# Time lag of Cu permeation through a barrier film: problem and solution key

## Problem

A barrier film of thickness $L=$ 5.0 nm, standing for TaN, separates a Cu source from a collecting layer and is held at 800 K. It is treated as a model system with the following premises.

1. The film is planar and homogeneous. The coordinate $x$ runs from the entry face, $x=0$, to the exit face, $x=L$.
2. The number $C(x,t)$ of Cu atoms per volume changes by diffusion, with flux $-D\,\partial C/\partial x$ and a constant diffusion coefficient $D$.
3. The film contains no Cu at $t=0$.
4. For $t>0$ the entry concentration is fixed, $C(0,t)=C_0$, and the exit is a perfect sink, $C(L,t)=0$.

The number $Q(t)$ of Cu atoms per area that have left through the exit face is recorded. The readings below were made for this exercise, so the parameters inferred from them belong to the model film and are not properties of real TaN.

| Group | $t$ in s | $Q$ in units of 1 × 10¹² cm⁻² |
|---|---|---|
| early | 1200 | 0.4 |
| early | 2400 | 2.0 |
| early | 3600 | 6.1 |
| late | 9000 | 27.0 |
| late | 12000 | 38.6 |
| late | 15000 | 51.4 |
| late | 18000 | 63.9 |
| late | 21000 | 75.3 |
| late | 24000 | 87.9 |

The readings have independent errors of zero mean and standard deviation $\sigma=$ 4 × 10¹¹ cm⁻², rounding included. One thickness applies to all readings; its standard uncertainty is $\sigma_L=$ 0.1 nm, independent of the other errors. The times are taken as free of error in (a) to (d).

**(a)** Derive $Q(t)$ and its late-time asymptote.

**(b)** Infer $D$, $C_0$ and the product $P=DC_0$ from the late readings.

**(c)** Derive, to first order in the errors, the uncertainties of these three quantities and the correlation between $D$ and $C_0$.

**(d)** Check that the late readings are late enough, and test the parameters against the early readings.

**(e)** Find how a calibration error, a background, a delayed start and an imperfect sink affect the inferred $D$.

## Solution

### (a) The transmitted amount

Conservation of Cu atoms and the flux law give

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2}.$$

Put $\xi=x/L$ and $\tau=Dt/L^2$. The steady profile that meets both boundary conditions is $C_0(1-\xi)$. The difference between $C$ and this profile vanishes at both faces, so it is a sum of the modes $\sin(n\pi\xi)\,e^{-n^2\pi^2\tau}$ with $n=1,2,\dots$ At $t=0$ the difference equals $-C_0(1-\xi)$, and its sine coefficients follow from

$$2\int_0^1(1-\xi)\sin(n\pi\xi)\,d\xi=\frac{2}{n\pi}.$$

Hence

$$C=C_0\left[1-\xi-\frac{2}{\pi}\sum_{n=1}^{\infty}\frac{\sin(n\pi\xi)}{n}\,e^{-n^2\pi^2\tau}\right].$$

With $\cos n\pi=(-1)^n$, the flux through the exit face for $t>0$ is

$$j(t)=-D\left.\frac{\partial C}{\partial x}\right|_{x=L}=\frac{DC_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\tau}\right].$$

The transmitted amount is $Q=\int_0^t j\,dt'$. Integrate term by term from a positive lower limit. The integrated series converges uniformly, so that limit can then be sent to zero:

$$Q=C_0L\left[\tau+\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-e^{-n^2\pi^2\tau}\right)\right].$$

Since $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$, the constant part of the bracket is $-1/6$. The result is a straight line plus a transient,

$$Q(t)=J\,(t-t_L)+R(t),\qquad J=\frac{DC_0}{L},\qquad t_L=\frac{L^2}{6D}.\tag{1}$$

Here $J$ is the steady flux and $t_L$ the time lag. The line cuts the time axis at $t_L$ and the $Q$ axis at $-B$, where $B=Jt_L=C_0L/6$. In these terms the transient is

$$R(t)=\frac{12B}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\exp\left(-\frac{n^2\pi^2t}{6t_L}\right).\tag{2}$$

Its terms alternate in sign and decrease in size, so the Leibniz criterion gives

$$0<R(t)<\frac{12B}{\pi^2}\exp\left(-\frac{\pi^2t}{6t_L}\right).\tag{3}$$

Thus $Q$ approaches the line $(DC_0/L)\,[\,t-L^2/(6D)\,]$ exponentially and from above.

### (b) Inversion

Solving the definitions of $t_L$, $B$ and $J$ for the parameters gives

$$D=\frac{L^2}{6t_L},\qquad C_0=\frac{6B}{L},\qquad P=JL.\tag{4}$$

The intercept on the time axis therefore gives $D$ without knowledge of $C_0$, whereas the slope gives their product.

Fit a line to the $N=6$ late readings by least squares, with equal weights because their standard deviations are equal. Let $\bar t$ and $\bar Q$ be the means of these times and readings, and let $S=\sum_i(t_i-\bar t)^2$. Minimising $\sum_i[Q_i-a-J(t_i-\bar t)]^2$ with respect to $a$ and $J$ gives $a=\bar Q$ and

$$J=\frac{1}{S}\sum_i(t_i-\bar t)\,Q_i,\qquad t_L=\bar t-\frac{\bar Q}{J},\qquad B=J\bar t-\bar Q.\tag{5}$$

The data give $\bar t=$ 16500 s, $\bar Q=$ 5.735 × 10¹³ cm⁻² and $S=$ 1.575 × 10⁸ s². It follows that

- $J=$ 4.068 × 10⁹ cm⁻² s⁻¹,
- $t_L=$ 2401 s,
- $B=$ 9.77 × 10¹² cm⁻².

Equation (4) then yields $D=$ 1.74 × 10⁻¹⁷ cm²/s, $C_0=$ 1.17 × 10²⁰ cm⁻³ and $P=$ 2030 cm⁻¹ s⁻¹.

The sum of the squared residuals divided by $\sigma^2$ is $\chi^2=$ 3.6. Its expectation value for a straight line with the stated errors is $N-2=4$, so the scatter is consistent with $\sigma$.

### (c) Propagation of the errors

**Uncorrelated starting quantities.** Both $\bar Q$ and $J$ are linear in the independent readings, which gives

$$\operatorname{var}\bar Q=\frac{\sigma^2}{N},\qquad \operatorname{var}J=\frac{\sigma^2}{S},\qquad \operatorname{cov}(\bar Q,J)=\frac{\sigma^2}{NS}\sum_i(t_i-\bar t)=0.$$

**The intercepts.** Differentiate (5) and use $\bar Q/J=\bar t-t_L$:

$$\delta t_L=\frac{(\bar t-t_L)\,\delta J-\delta\bar Q}{J},\qquad \delta B=\bar t\,\delta J-\delta\bar Q.\tag{6}$$

The variances of the two uncorrelated contributions add, so the standard uncertainty $\sigma_t$ of the lag obeys

$$\sigma_t^2=\frac{\sigma^2}{J^2}\left[\frac1N+\frac{(\bar t-t_L)^2}{S}\right].\tag{7}$$

The first term in the bracket, $1/6$, comes from the height of the line. The second, equal to 1.26, comes from extrapolating an uncertain slope back to the time axis and is the larger one. The result is $\sigma_t=$ 118 s, or 4.9 % of the lag, while the slope is known to 0.78 %.

**The parameters.** The logarithmic differentials of (4) are

$$\frac{\delta D}{D}=2\frac{\delta L}{L}-\frac{\delta t_L}{t_L},\qquad \frac{\delta C_0}{C_0}=\frac{\delta B}{B}-\frac{\delta L}{L},\qquad \frac{\delta P}{P}=\frac{\delta J}{J}+\frac{\delta L}{L}.$$

Insert (6), square and average, using $Jt_L=B$:

$$\left(\frac{\sigma_D}{D}\right)^2=\frac{\sigma^2}{B^2}\left[\frac1N+\frac{(\bar t-t_L)^2}{S}\right]+4\frac{\sigma_L^2}{L^2},$$

$$\left(\frac{\sigma_C}{C_0}\right)^2=\frac{\sigma^2}{B^2}\left[\frac1N+\frac{\bar t^{\,2}}{S}\right]+\frac{\sigma_L^2}{L^2},$$

$$\left(\frac{\sigma_P}{P}\right)^2=\frac{\sigma^2}{J^2S}+\frac{\sigma_L^2}{L^2}.$$

| Parameter | Value | Standard uncertainty | Relative uncertainty |
|---|---|---|---|
| $D$ in cm²/s | 1.74 × 10⁻¹⁷ | 1.1 × 10⁻¹⁸ | 6.3 % |
| $C_0$ in cm⁻³ | 1.17 × 10²⁰ | 7 × 10¹⁸ | 6.0 % |
| $P$ in cm⁻¹ s⁻¹ | 2030 | 40 | 2.1 % |

The thickness contributes 40 % of the variance of $D$. Even for $\sigma\to0$ it would leave a relative uncertainty $2\sigma_L/L=$ 4.0 %.

**The correlation.** Averaging the product of the first two differentials gives

$$\Gamma=\left\langle\frac{\delta D}{D}\,\frac{\delta C_0}{C_0}\right\rangle=-\frac{\sigma^2}{B^2}\left[\frac1N+\frac{\bar t\,(\bar t-t_L)}{S}\right]-2\frac{\sigma_L^2}{L^2}.$$

Division by the two relative uncertainties gives the correlation coefficient, -0.94. An overestimate of $D$ thus tends to come with an underestimate of $C_0$. The formulas above satisfy

$$\left(\frac{\sigma_P}{P}\right)^2=\left(\frac{\sigma_D}{D}\right)^2+\left(\frac{\sigma_C}{C_0}\right)^2+2\Gamma,$$

and the negative $\Gamma$ is the reason why the product is better determined than either factor. Omitting $\Gamma$ would give 8.7 % for $P$ in place of 2.1 %.

### (d) Choice of the window and test of the model

**Bias from the transient.** The first late reading lies at 3.75 time lags. With the fitted parameters, (3) bounds the transient in every late reading by 2.5 × 10¹⁰ cm⁻², which is less than a tenth of $\sigma$.

To carry this into the lag, combine (5) and (6) to obtain the sensitivity to a single reading:

$$g_i=\frac{\partial t_L}{\partial Q_i}=\frac1J\left[\frac{(\bar t-t_L)(t_i-\bar t)}{S}-\frac1N\right].$$

The transient adds $R(t_i)$ to each reading and so shifts the fitted lag, to first order, by $\sum_i g_iR(t_i)=$ -5.6 s. The straight-line fit therefore overestimates $D$ by 0.23 %. The shift is smaller in size than $\sigma_t/10$, and the values in (b) are kept without correction.

A later window reduces the bound (3) but lengthens the extrapolation in (7). Delaying all six readings by 15000 s, at the same spacing and the same $\sigma$, would raise $\sigma_t$ to 232 s.

**The early readings.** These took no part in the fit, so (1) and (2) predict them with no further parameter. The last three columns below are in units of 1 × 10¹² cm⁻².

| $t$ in s | Line $J(t-t_L)$ | Line plus $R(t)$ | Reading |
|---|---|---|---|
| 1200 | -4.88 | 0.22 | 0.4 |
| 2400 | -0.003 | 2.29 | 2.0 |
| 3600 | 4.88 | 5.89 | 6.1 |

Each reading lies within $\sigma$ of the full prediction. Applying (5) to these three readings, as though they lay on the asymptote, would give an intercept of 1207 s and a diffusion coefficient 2.0 times the value in (b). The transient must therefore be retained at these times.

The early readings follow the full curve $Q(t)$, which rises slowly from zero and approaches the line $J(t-t_L)$ from above, while at the late readings curve and line can no longer be told apart. Both are drawn from (1) and (2) with $J=$ 4.068 × 10⁹ cm⁻² s⁻¹ and $t_L=$ 2401 s, fitted to the late readings alone. The line starts at $-B$ and crosses zero at $t_L$, when some Cu has already passed through the film.

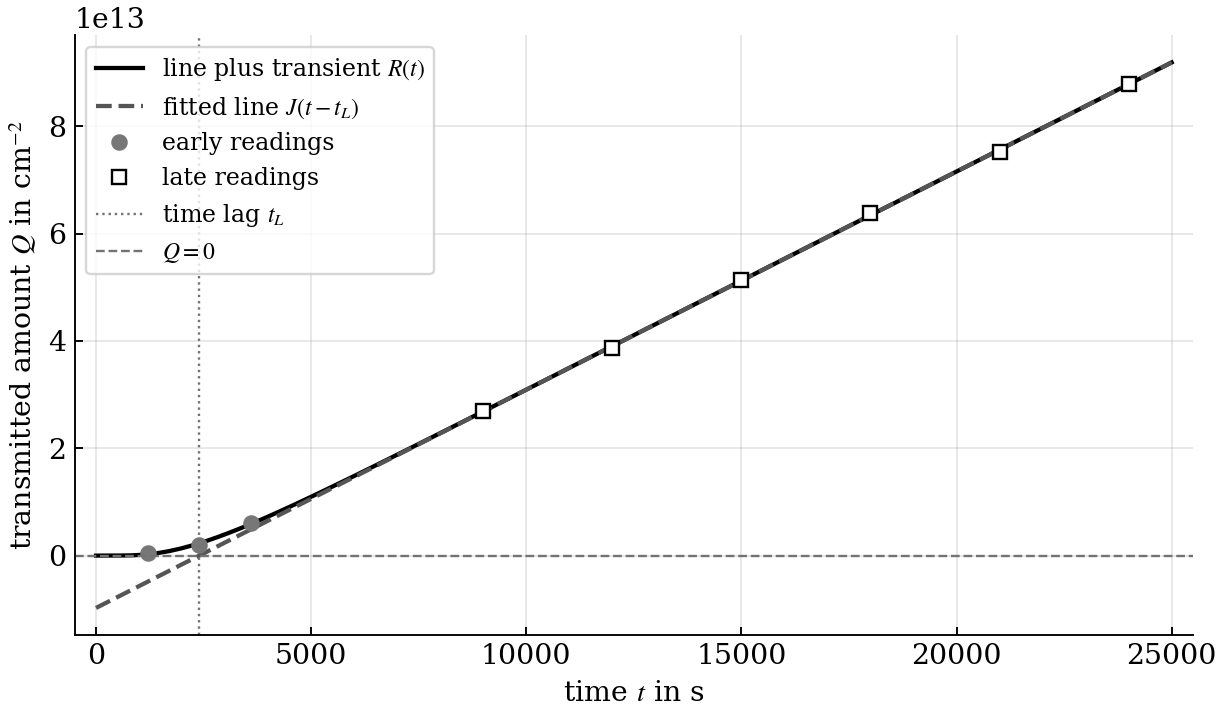

### (e) Systematic errors

**Calibration.** If every reading is multiplied by the same factor, $\bar Q$ and $J$ are multiplied by it too. By (5), $t_L$ and hence $D$ are unchanged, while $C_0$ and $P$ acquire that factor.

**Background and delayed start.** A constant background $b$ in every reading raises $\bar Q$ by $b$ and leaves $J$ unchanged, so it lowers the fitted intercept by $b/J$. If permeation starts at the clock time $t_0$, the intercept is raised by $t_0$. In terms of the fitted $t_L$, the corrected coefficient is

$$D_{\mathrm{corr}}=\frac{L^2}{6\,(t_L+b/J-t_0)}.$$

An assumed background $b=$ 5 × 10¹¹ cm⁻², taken alone, calls for lowering $D$ by 4.9 %. An assumed delay $t_0=$ 120 s, taken alone, calls for raising it by 5.3 %. Both errors translate the line without altering its residuals, so the $\chi^2$ of the late readings cannot reveal them.

**Imperfect sink.** Replace the exit condition by $j=k\,C(L,t)$, with a constant transfer velocity $k>0$, and define $\kappa=kL/D$. Multiply the diffusion equation by $x$ and integrate by parts over the film:

$$\frac{d}{dt}\int_0^L xC\,dx=-Lj+D\,[C_0-C(L,t)]=DC_0-\left(L+\frac Dk\right)j.$$

Integration in time from the empty film gives

$$\left(L+\frac Dk\right)Q(t)=DC_0t-\int_0^L xC\,dx.\tag{8}$$

The steady profile is now

$$C_s=C_0\left(1-\frac{\kappa}{1+\kappa}\,\frac xL\right).$$

The deviation $u=C-C_s$ vanishes at $x=0$ and obeys

$$\frac{d}{dt}\int_0^L u^2\,dx=-2D\int_0^L\left(\frac{\partial u}{\partial x}\right)^2dx-2k\,u(L,t)^2,$$

so it decays to zero in the mean square by the Poincaré inequality. At late times $C_s$ may therefore replace $C$ in (8), and the lag becomes

$$t_L=\frac{1}{DC_0}\int_0^L xC_s\,dx=\frac{L^2}{6D}\,\frac{\kappa+3}{\kappa+1}.$$

The limit $\kappa\to\infty$ reproduces the lag in (1) by a second route. For finite $\kappa$, the coefficient obtained from (4) must be multiplied by $(\kappa+3)/(\kappa+1)$, which lies between 1 and 3. An assumed $\kappa=$ 10 gives $D=$ 2.05 × 10⁻¹⁷ cm²/s.

Under premises 1 to 4, the model film at 800 K thus has $D=$ 1.74 × 10⁻¹⁷ cm²/s with a relative standard uncertainty of 6.3 %. If the perfect sink is replaced by an unknown constant transfer velocity, the same lag and thickness place $D$ between this value and 5.21 × 10⁻¹⁷ cm²/s.